Edge-polishing removal is independent of the contact length

A wafer edge that turns under one pad loses, in a time T, the mean depth

h = K vₛ F T / (2π R b).   (1)

Here K is the Preston coefficient, vₛ the sliding speed, F the normal force, b the contact width across the edge profile and R the mean radius of the polished band. The length of the contact along the circumference does not appear. The first derivation below follows one surface point through its passes under the pad. The second balances frictional work against removed volume for the whole edge.

Geometry and conventions

The edge is a surface of revolution about the wafer axis. Its profile is the curve seen in a section through that axis. Let s be the arc length along the profile, and let the pad touch the part 0 ≤ s ≤ b, so that b is measured along the curve. The ring of surface that this part sweeps out is called the band.

A point s lies at a distance r(s) from the axis, and φ is the azimuth in the frame of the machine. The area element is dA = r(s) dφ ds. Integrals over s run from 0 to b, and integrals over φ cover a full circle unless limits are given. The mean radius of the band is

R = (1/b) ∫ r(s) ds.   (2)

The contact pressure p is positive in the contact patch and zero outside it. The normal force is

F = ∫ p dA.   (3)

This definition adds the magnitudes of the local normal loads, whatever their directions.

Let δ be the local depth removed, measured along the surface normal, and let h be the area average of δ over the band. Removal is taken to follow Preston's law,

dδ/dt = K p vₛ,   (4)

with K in 1/Pa. The speed vₛ is that of the pad surface relative to the wafer surface, and it includes the pad's own motion. We take K and vₛ to be uniform over the patch, and K, vₛ and F to be constant in time. The depth is taken to be small compared with the radii of curvature of the edge, so areas and normals are those of the initial surface.

Derivation 1: following a point on the edge

Let the wafer turn at a constant angular speed Ω, and let the pressure pattern p(s, φ) be steady in the frame of the machine. Its shape is arbitrary.

Step 1. A surface point keeps its value of s while its azimuth advances as φ = α + Ωt, where α is its starting azimuth. Hence dt = dφ/Ω, and integrating (4) over one turn gives the depth per pass,

Δ(s) = (K vₛ/Ω) ∫ p(s, φ) dφ.   (5)

Step 2. Define the load per unit profile width as

q(s) = r(s) ∫ p(s, φ) dφ.   (6)

By (3), ∫ q(s) ds = F. Substituting (6) into (5) gives

Δ(s) = K vₛ q(s) / (Ω r(s)).   (7)

The contact length has dropped out at this step. Any two pressure patterns with the same q(s) remove the same depth per pass, however far they extend along the circumference.

Step 3. Write the number of turns as ΩT/(2π) = N + f, with N a whole number and 0 ≤ f < 1. The N complete turns remove NΔ(s) at every azimuth. The remaining part of a turn removes

(K vₛ/Ω) ∫ p(s, α + ψ) dψ, with ψ from 0 to 2πf.

Because p is nowhere negative, this amount lies between 0 and Δ(s). Now average it over the starting azimuth α. The pressure is periodic, so at each ψ the average of p(s, α + ψ) is (1/2π) ∫ p dφ. The integral over ψ multiplies this by 2πf, and by (5) the average remainder is fΔ(s). The depth averaged around the circumference is therefore

⟨δ⟩(s) = (N + f) Δ(s) = K vₛ T q(s) / (2π r(s)).   (8)

Step 4. Average across the profile. The strip at s has an area proportional to r(s) ds, so

h = ∫ ⟨δ⟩(s) r(s) ds / ∫ r(s) ds.

In the numerator r(s) cancels, leaving K vₛ T F/(2π). The denominator is Rb by (2). Their ratio is (1).

The cancellation is easy to see for a uniform pressure on the patch −φ₀ ≤ φ ≤ φ₀. The contact length is ℓ = 2Rφ₀, the patch area is bℓ, and the pressure is F/(bℓ). Over whole turns each point is in contact for the fraction ℓ/(2πR) of the time, so

h = K vₛ × F/(bℓ) × Tℓ/(2πR).   (9)

Doubling ℓ halves the pressure and doubles the time in contact.

Derivation 2: balancing work and volume

This route treats the contact as a whole and does not track the motion of any point.

Step 1. Let the interface obey Coulomb friction with a constant coefficient μ > 0. An element dA carries a friction force μp dA opposed to the sliding, and it dissipates the power μp vₛ dA. By (4) the same element loses volume at the rate Kp vₛ dA. The ratio of the two is K/μ at every place and time in the contact. The total removed volume V and the total frictional work W are therefore related by

V = (K/μ) W.   (10)

Step 2. The magnitudes of the friction forces add up to μF, by (3). Each acts through the same sliding distance vₛT, so

W = μ F vₛ T.   (11)

No dimension of the patch enters, because Coulomb friction at a given normal force does not depend on the contact area.

Step 3. Combining (10) and (11) eliminates μ:

V = K vₛ F T.   (12)

Step 4. By the theorem of Pappus, a plane curve revolved about an axis that lies in its plane and does not cross it sweeps out an area equal to its length times the path of its centroid. The polished profile has length b, and by (2) its centroid lies at the radius R. The band area is thus

A = 2π R b.   (13)

Step 5. To first order in the depth, the removed volume is V = ∫ δ dA = hA. Dividing (12) by (13) gives

h = K vₛ F T / (2π R b),

which is (1) again. The force and the sliding distance fix the volume, and that volume is shared over the whole band, whose area does not contain ℓ.

What each route assumes

Both routes use one pad, a fixed band geometry, the force defined by (3), uniform K and vₛ, and a removal rate linear in pressure. To see why linearity matters, replace (4) by dδ/dt = C pⁿ vₛ, with constants C and n > 0. For uniform pressure, the argument that gave (9) now gives

h = C vₛ T (F/b)ⁿ ℓ¹⁻ⁿ / (2πR).   (14)

This is independent of ℓ if and only if n = 1. With n = 1/2, a contact four times as long removes twice the depth.

The contact length ℓ is varied in the plot at fixed F, b, R, vₛ and T, with the mean depth (14) for each of three exponents divided by its value at ℓ₁ = 10 mm. For n = 1 the lower pressure of a longer contact exactly offsets the longer time under the pad, and the curve is flat. For n = 1/2 the gain in time wins and the depth grows as √ℓ, while for n = 3/2 the loss of pressure wins and the depth falls as 1/√ℓ.

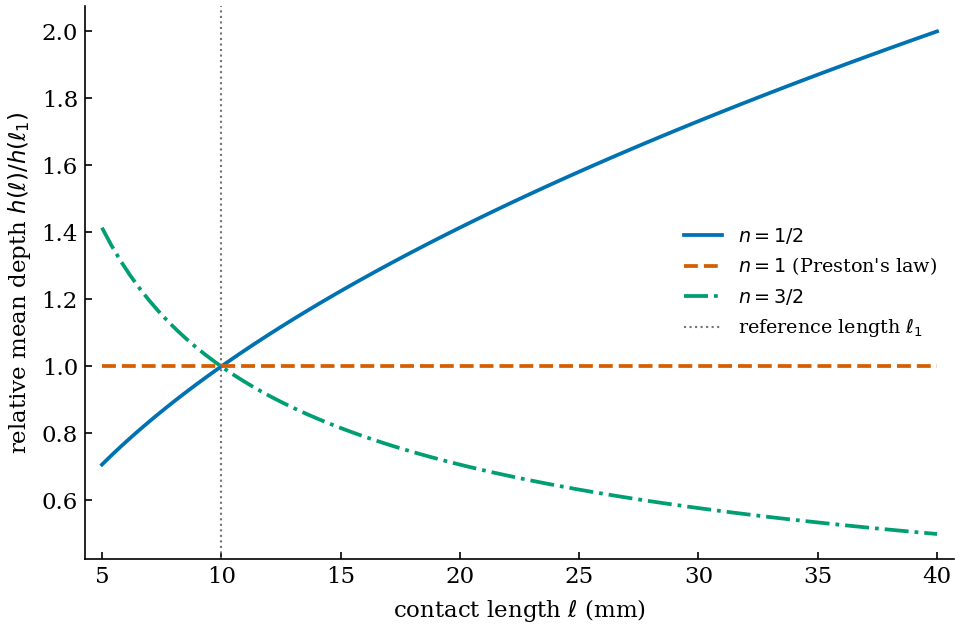

Route 1 also assumes steady rotation and a steady pressure pattern, but it needs no friction law. In return it gives the distribution of removal. Equation (8) shows that the depth across the profile follows q(s)/r(s). Step 3 shows that the depth is uniform around the circumference after whole turns, and that otherwise it departs from ⟨δ⟩(s) by no more than one pass, Δ(s).

Route 2 assumes nothing about the rotation, and it lets the pressure pattern change in time within the band at constant F. Its friction law serves to express removal as work: integrating (4) directly over area and time gives (12) without μ. This route yields the mean depth and says nothing about uniformity. A wafer that stands still under a moving pad also satisfies (1), although under uniform pressure all its removal lies in the patch, at a depth 2πR/ℓ times h.

Example: a 200 mm wafer bevel against a shaped pad

Take a silicon wafer of diameter D = 200 mm. The assumed bevel profile is a circular arc of radius a = 0.35 mm, and the shaped pad covers an assumed angle 2θ₀ = 120°, centred on the apex. The Preston coefficient is assumed to be K = 5 × 10⁻¹³ Pa⁻¹. The results below belong to this model.

Let θ be the angle between the surface normal and the wafer midplane, in radians. Then r = D/2 − a + a cos θ, and

b = 2aθ₀ = 0.733 mm,
R = D/2 − a + a (sin θ₀)/θ₀ = 99.94 mm.

Polish with F = 5 N and vₛ = 3 m/s for T = 120 s. One turn takes 10 s, so N = 12 and f = 0. Route 2 gives V = 0.900 mm³ and A = 460 mm², hence h = 1.96 µm.

Route 1 gives the following for three assumed contact lengths under uniform pressure. The time per pass is ℓ/(ΩR).

ℓ (mm) | pressure (kPa) | time per pass (s) | depth (µm)
10 | 682 | 0.159 | 1.96
20 | 341 | 0.319 | 1.96
40 | 171 | 0.637 | 1.96

Now let the pad press hardest at the apex, with p equal to cos θ times a function of φ, at the same F. By (6) and (8) the depth is proportional to cos θ, and its mean is still h. Thus δ = h (cos θ)/c, where c is the area average of cos θ:

c = [(D − 2a) sin θ₀ + a(θ₀ + sin θ₀ cos θ₀)] / (2Rθ₀) = 0.827.

The apex loses 2.36 µm and the borders of the band lose 1.18 µm. Removing a damaged layer 2 µm deep from the whole band then takes 21 whole turns, against 13 under uniform pressure.

Finally, F must be distinguished from the radial thrust P, the resultant of the pressure forces along the radius through the middle of the patch. Each local load contributes to P with the factor cos θ cos φ. For uniform pressure, averaging this factor over the patch gives

P = F c (sin φ₀)/φ₀, with φ₀ = ℓ/(2R).   (15)

At ℓ = 20 mm the ratio P/F is 0.826, so a thrust setting has to be converted with (15) before it is used in (1). If P is held fixed while ℓ grows from 10 to 40 mm, F and h both rise by 0.63 percent. If F is held fixed, h does not change.